THE LONGITUDINAL FLEXOELECTRIC COEFFICIENT FROM DYNAMICAL OCTUPOLES

Flexoelectricity is the polarization of an insulator in linear response to a gradient of strain. Its clamped-ion longitudinal part is fixed by one number per atom: the third moment of the charge that appears when that atom is displaced. To obtain this result we superpose single-atom responses into a displacement wave, expand the induced charge in powers of the wavevector, and convert charge into polarization.

1. Premises and conventions

SI units are used, and e > 0 is the elementary charge. Charge densities include nuclei and electrons, with the electrons counted as negative. The crystal is an infinite insulator with a neutral unit cell of volume Ω. Atom k of cell l has the reference position Rₗₖ.

Choose a unit vector n, and write x = n·r and xₗₖ = n·Rₗₖ. A longitudinal deformation is a displacement u(x) along n that is constant on each plane normal to n. Its strain is η = du/dx, and its strain gradient is g = d²u/dx².

A macroscopic quantity is one from which the variation on the scale of the lattice has been averaged out. Let E be the macroscopic electric field along n. Let P be the induced macroscopic polarization along n, defined as the time integral of the current density that flows while the deformation is slowly switched on. Charge conservation then ties P to the macroscopic induced charge density:

δρ_mac = −dP/dx.  (1)

Four premises are used.

(a) Clamped ions. Each nucleus moves by u(xₗₖ)n, with no further shift of one sublattice against another. The electrons settle into their ground state for these nuclear positions.

(b) Linear, static response. All changes are taken to first order in u, so the effects of different atoms add.

(c) Short circuit. An external potential is adjusted so that the long-wavelength part of the total electrostatic potential stays unchanged, which makes E = 0. The charges that produce this external potential are not counted as induced charge.

(d) Locality. Under condition (c), the charge induced by moving one atom decays fast enough for its moments through fourth order to converge absolutely. The polarization caused by a displacement wave tends to that of a uniform translation as the wavelength grows.

Under these premises the coefficients are defined by the expansion

P = γ_L η + μ_L g + terms with higher derivatives of u.  (2)

Here γ_L is the clamped-ion longitudinal piezoelectric coefficient, in C/m². The coefficient μ_L is the clamped-ion longitudinal flexoelectric coefficient, in C/m. A positive μ_L means that the polarization points toward increasing tensile strain.

2. The charge induced by one atom

Move atom k of cell l by a small distance w along n, and hold all other nuclei fixed. By premise (b) the charge density changes by

δρ(r) = w fₖ(r − Rₗₖ).  (3)

This defines the short-circuit response function fₖ. Lattice periodicity makes it the same for every cell. Its argument is measured from the reference site of the displaced atom, and its longitudinal moments are integrals over all space:

Zₖ = ∫ x fₖ(r) d³r,
Aₖ = ∫ x² fₖ(r) d³r,
Oₖ = ∫ x³ fₖ(r) d³r.  (4)

These are the longitudinal components of the dynamical (Born) charge, the dynamical quadrupole and the dynamical octupole. They are plain Cartesian moments, with no trace subtracted and no numerical prefactor. Their units are C, C m and C m². The zeroth moment vanishes, because moving an atom creates no net charge:

∫ fₖ(r) d³r = 0.  (5)

The origin is part of the definition. Expanding (x − d)³ shows that the third moment about a point shifted by d along n is Oₖ − 3dAₖ + 3d²Zₖ. Throughout, the moments are taken about the same site at which u is evaluated in premise (a).

3. From single atoms to a displacement wave

Take the displacement

u(x) = U exp(iqx),  (6)

whose real part is the physical displacement. The wavevector qn lies close to the centre of the Brillouin zone. Any slowly varying longitudinal deformation along n can be assembled from such waves, and by linearity their responses add. Adding the contributions (3) of all atoms gives

δρ(r) = U Σₗ Σₖ exp(iqxₗₖ) fₖ(r − Rₗₖ).  (7)

Multiply both sides by exp(−iqx):

exp(−iqx) δρ(r) = U Σₗ Σₖ exp[−iq(x − xₗₖ)] fₖ(r − Rₗₖ).  (8)

Shifting r by a lattice vector merely relabels the cells on the right, so this function has the period of the lattice. Hence δρ consists of waves with wavevectors qn + G, where G runs over the reciprocal lattice. Macroscopic averaging removes the terms with G ≠ 0 and leaves

δρ_mac(x) = ρ_q exp(iqx),

where ρ_q is the average of (8) over one cell.

To evaluate this average, change the integration variable in each term to r − Rₗₖ. As l runs over the lattice, the shifted cells fill all space once. The sum of integrals over one cell therefore becomes a single integral over all space:

ρ_q = (U/Ω) Σₖ ∫ exp(−iqx) fₖ(r) d³r.  (9)

The macroscopic charge is thus the Fourier transform of the single-atom response, summed over the atoms of one cell.

4. The long-wavelength expansion

Taylor's theorem gives

exp(−iqx) = 1 − iqx − q²x²/2 + iq³x³/6 + remainder,

where the remainder has a modulus of at most q⁴x⁴/24. By premise (d) its integral against fₖ is bounded by a constant times q⁴. Insert the series into (9), and use (4) and (5):

ρ_q = (U/Ω) Σₖ (−iqZₖ − q²Aₖ/2 + iq³Oₖ/6) + terms of order q⁴.  (10)

Write the polarization as P = P_q exp(iqx). Equation (1) becomes ρ_q = −iqP_q, or P_q = iρ_q/q. This division lowers each power of q by one:

P_q = (U/Ω) Σₖ (Zₖ − iqAₖ/2 − q²Oₖ/6) + terms of order q³.  (11)

For the wave (6) the strain is η = iqu and the strain gradient is g = −q²u. Each term of (11) can therefore be written with a derivative of the displacement:

P = (1/Ω) Σₖ (uZₖ − ηAₖ/2 + gOₖ/6) + …  (12)

The first term must vanish. In the limit q → 0 the wave becomes a rigid translation, which carries all the charge of a cell along together. The average current density is then the net charge of the cell times its velocity, divided by Ω. The cell is neutral, so no polarization results, and premise (d) gives the acoustic sum rule

Σₖ Zₖ = 0.  (13)

Comparing the remaining terms with the definition (2) yields γ_L = −(1/2) Σₖ Aₖ/Ω and the main result:

μ_L = (1/6) Σₖ Oₖ/Ω.  (14)

The third moment appears because a strain gradient is the second derivative of the displacement, and the charge is one further derivative of the polarization. The factor 1/6 is the 1/3! of the Taylor series. In a crystal with γ_L = 0, a displacement u = βx³/6 with constant β gives P = μ_L βx up to a constant, and so a uniform bound charge density −μ_L β.

5. Consequences of symmetry

Suppose that atom k sits at a centre of inversion. Inversion through this site reverses both the displacement and the position, and it leaves the value of a charge density unchanged. Hence fₖ(−r) = −fₖ(r), and the even moment Aₖ vanishes. If all atoms sit at such centres, γ_L = 0 and the flexoelectric term leads the expansion (2).

The cubic perovskite structure has this property. In SrTiO₃, place Sr at the cube corner, Ti at the body centre and the three O atoms at the face centres. Every fractional coordinate is then 0 or 1/2. Inversion through any site changes each coordinate of any atom by a whole number, so it maps each sublattice onto itself.

Symmetry also fixes the dependence on direction. The function fₖ is linear in the direction of displacement n, and the weight (n·r)³ is cubic in n. Thus μ_L is a homogeneous polynomial of fourth degree in the components n₁, n₂, n₃ along the cube axes. Cubic symmetry allows two independent polynomials of this degree: (n₁² + n₂² + n₃²)², which equals 1, and

K = n₁²n₂² + n₂²n₃² + n₃²n₁².

Since K = 0 along [100] and K = 1/4 along [110],

μ_L(n) = μ_L[100] + 4(μ_L[110] − μ_L[100])K.  (15)

The octupoles for [100] and [110] therefore determine the longitudinal coefficient for every direction in a cubic crystal.

6. Open circuit

Now remove the external potential of premise (c), and consider a cubic crystal with γ_L = 0. The macroscopic field that develops polarizes the electrons, while the nuclei remain where premise (a) puts them. The relevant relative permittivity is thus the electronic, or high-frequency, one, ε∞. By linearity the two sources of polarization add:

P = μ_L g + ε₀(ε∞ − 1)E.  (16)

With no free charge, Gauss's law makes the electric displacement D = ε₀E + P independent of x. For a wave of nonzero q this means D = 0, which is the open-circuit condition. Substituting (16) and solving gives

E = −μ_L g/(ε₀ε∞),  P = μ_L g/ε∞.  (17)

The field is already of order q², so any dependence of the permittivity on q enters beyond the order kept here. The open-circuit coefficient is the short-circuit coefficient (14) divided by ε∞.

7. Rigid spherical densities

Consider a model crystal whose charge density is a sum of spherical densities ρₖ(r), each centred on a nucleus and decaying at least exponentially. Each sphere moves rigidly with its nucleus and does not deform in a field, so this model has ε∞ = 1. A displacement w along n changes the density of one sphere by

ρₖ(r − wn) − ρₖ(r) = −w ∂ρₖ/∂x

to first order, and therefore fₖ = −∂ρₖ/∂x. Integration by parts, with vanishing boundary terms, gives for p = 1, 2, 3

∫ xᵖ fₖ d³r = p ∫ xᵖ⁻¹ ρₖ d³r.  (18)

For p = 1, the dynamical charge Zₖ equals the net charge of the sphere. For p = 2, the integrand on the right is odd in x, so Aₖ = 0. For p = 3,

Oₖ = 3Qₖ,  with  Qₖ = ∫ x² ρₖ d³r = (1/3) ∫ r² ρₖ d³r.  (19)

The last equality holds because the three Cartesian directions contribute equally to r² in a spherical density. Inserting (19) into (14) gives

μ_L = (1/2) Σₖ Qₖ/Ω.  (20)

This coefficient does not depend on n. A point nucleus contributes nothing to Qₖ, since it sits at r = 0. Each electron contributes −e/3 times its mean square radius. A crystal of rigid spheres made of point nuclei and electron clouds therefore has a negative μ_L.

8. The rigid-core correction

Compare two descriptions of one cubic crystal with γ_L = 0. The full description contains the complete charge distribution of each atomic core. The reduced description replaces each core by a pseudo-ion of the same net charge. One further premise connects them.

(e) For the same nuclear positions and the same external potential, the full charge density equals the reduced one plus a density Δρₖ centred on each nucleus. Each Δρₖ is rigid, spherical and neutral, and it decays at least exponentially.

At fixed nuclei the densities Δρₖ do not respond to a field, so both descriptions have the same ε∞. Define

ΔQₖ = ∫ x² Δρₖ d³r,  κ = (1/2) Σₖ ΔQₖ/Ω.  (21)

Under open circuit the external potential is zero in both descriptions, so premise (e) applies directly. The induced charges differ by that of a lattice of rigid spheres Δρₖ, each with the octupole 3ΔQₖ. By the steps that led to (20), the polarizations differ by κg. Thus κ is the rigid-core correction to the open-circuit coefficient μ_L/ε∞. Multiplying by ε∞, as (17) requires, gives the correction to the short-circuit coefficient:

Δμ_L = μ_L(full) − μ_L(reduced) = ε∞κ = (ε∞/2) Σₖ ΔQₖ/Ω.  (22)

The factor ε∞ can also be obtained under short circuit. Equal external potentials mean equal D, while the polarizations differ by κg, so

E(reduced) = E(full) + κg/ε₀.

When the full description is short-circuited, the reduced one has the field κg/ε₀. By (16) this field adds the polarization (ε∞ − 1)κg. The spheres themselves supply κg, and the total is ε∞κg, in agreement with (22).

9. A check from the mean electrostatic potential

The open-circuit correction can be derived without octupoles. Let φₖ be the potential of the neutral sphere Δρₖ, taken as zero at infinity. By Gauss's law it decays at least exponentially. Two integrations by parts and the identity ∇²r² = 6 give

∫ r² ∇²φₖ d³r = 6 ∫ φₖ d³r.

Poisson's equation, ∇²φₖ = −Δρₖ/ε₀, turns the left side into −3ΔQₖ/ε₀. Hence ∫ φₖ d³r = −ΔQₖ/(2ε₀). Summing over one cell and dividing by its volume gives the contribution of the spheres to the mean potential:

V₀ = −(1/(2ε₀Ω)) Σₖ ΔQₖ = −κ/ε₀.  (23)

A slowly varying longitudinal strain changes the local cell volume to Ω(1 + η) and leaves each sphere unchanged. To first order the local mean potential becomes V₀(1 − η). Its negative gradient is the field

ΔE = V₀g = −κg/ε₀.  (24)

This is the field that (17) assigns to the correction (22). The rigid-core correction thus expresses the dilution of the cores' mean potential by strain.

10. Numerical illustration: model cores in cubic SrTiO₃

Take the compiled room-temperature lattice constant a = 3.905 Å (Zhang 2017) and the compiled high-frequency dielectric constant ε∞ = 5.2 (Pishtshev 2010). The cell holds one Sr, one Ti and three O atoms in the volume Ω = a³ = 59.55 Å³.

For the cores we use a model that is taken to satisfy premise (e). Its reduced description collapses Nₖ inner electrons onto each nucleus. Its full description spreads them in a Gaussian cloud whose standard deviation along each axis is sₖ. With δ(r) the three-dimensional delta function,

Δρₖ(r) = Nₖe [δ(r) − (2πsₖ²)^(−3/2) exp(−r²/(2sₖ²))].

The root-mean-square radius of the cloud is bₖ = √3 sₖ, so (21) gives

ΔQₖ = −Nₖe sₖ² = −Nₖe bₖ²/3.

The following electron counts and radii are assumed parameters of the model:

Sr: N = 28, b = 0.3 Å, giving ΔQ = −0.840 e Å².
Ti: N = 10, b = 0.2 Å, giving ΔQ = −0.133 e Å².
O: N = 2, b = 0.15 Å, giving ΔQ = −0.0150 e Å² for each atom.

All results below rest on these assumptions and belong to the model. The sum over the five atoms is Σₖ ΔQₖ = −1.02 e Å², of which Sr supplies 82 %. The octupoles of the rigid spheres add up to three times this sum, −3.06 e Å². One sixth of this total, divided by Ω, is the open-circuit correction

κ = −1.37 × 10⁻¹¹ C/m.

By (22), the correction to the short-circuit longitudinal coefficient, for any direction n, is

Δμ_L = ε∞κ = −7.12 × 10⁻¹¹ C/m.

By (23), the cores contribute V₀ = 1.55 V to the mean potential.

How strongly does the correction depend on the assumed radius of the Sr core? The plot shows κ and Δμ_L against this radius, with the electron counts, the Ti and O radii, Ω and ε∞ = 5.2 held fixed. Both are negative, stay in the ratio ε∞ and grow quadratically in magnitude: Δμ_L goes from −1.25 × 10⁻¹¹ C/m for a point-like Sr core, where only Ti and O contribute, to −7.12 × 10⁻¹¹ C/m at the assumed 0.3 Å.

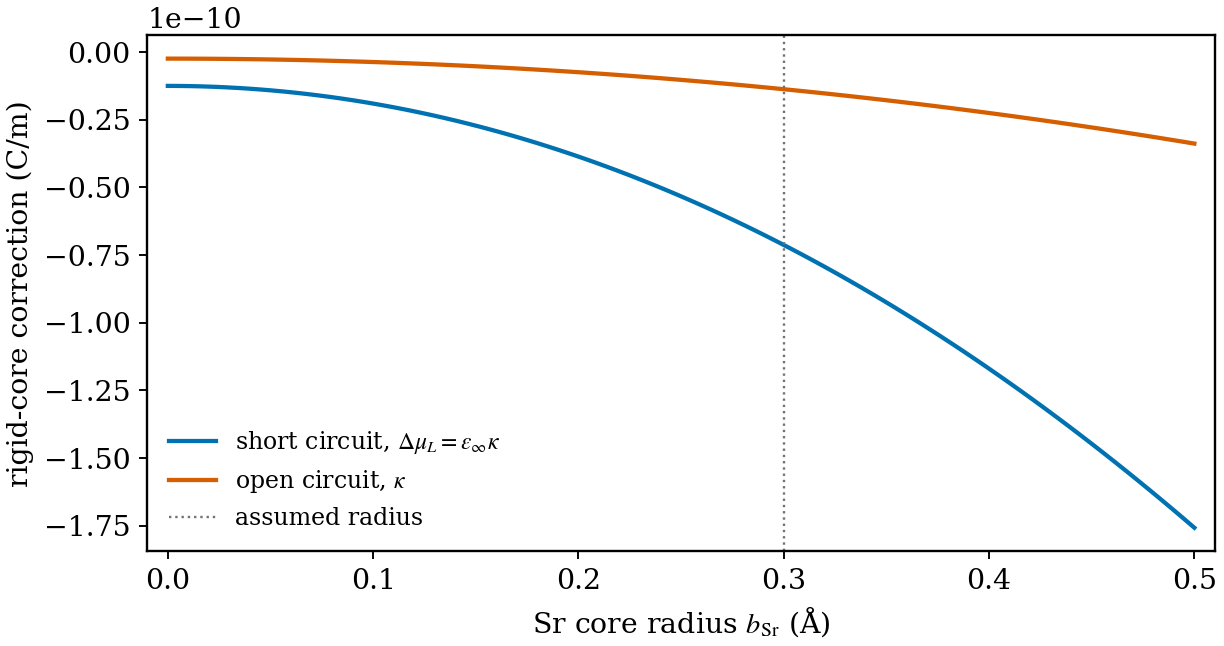

Let the longitudinal strain rise linearly by 1 % over a distance of 100 nm inside the crystal, so that g = 1.00 × 10⁵ m⁻¹. Under short circuit the core correction adds Δμ_L g = −7.12 × 10⁻⁶ C/m² to the polarization, directed toward the less strained end. Under open circuit it adds the field V₀g = 1.55 × 10⁵ V/m, directed toward the more strained end. This field changes the potential of the more strained end, relative to the less strained end, by −0.0155 V.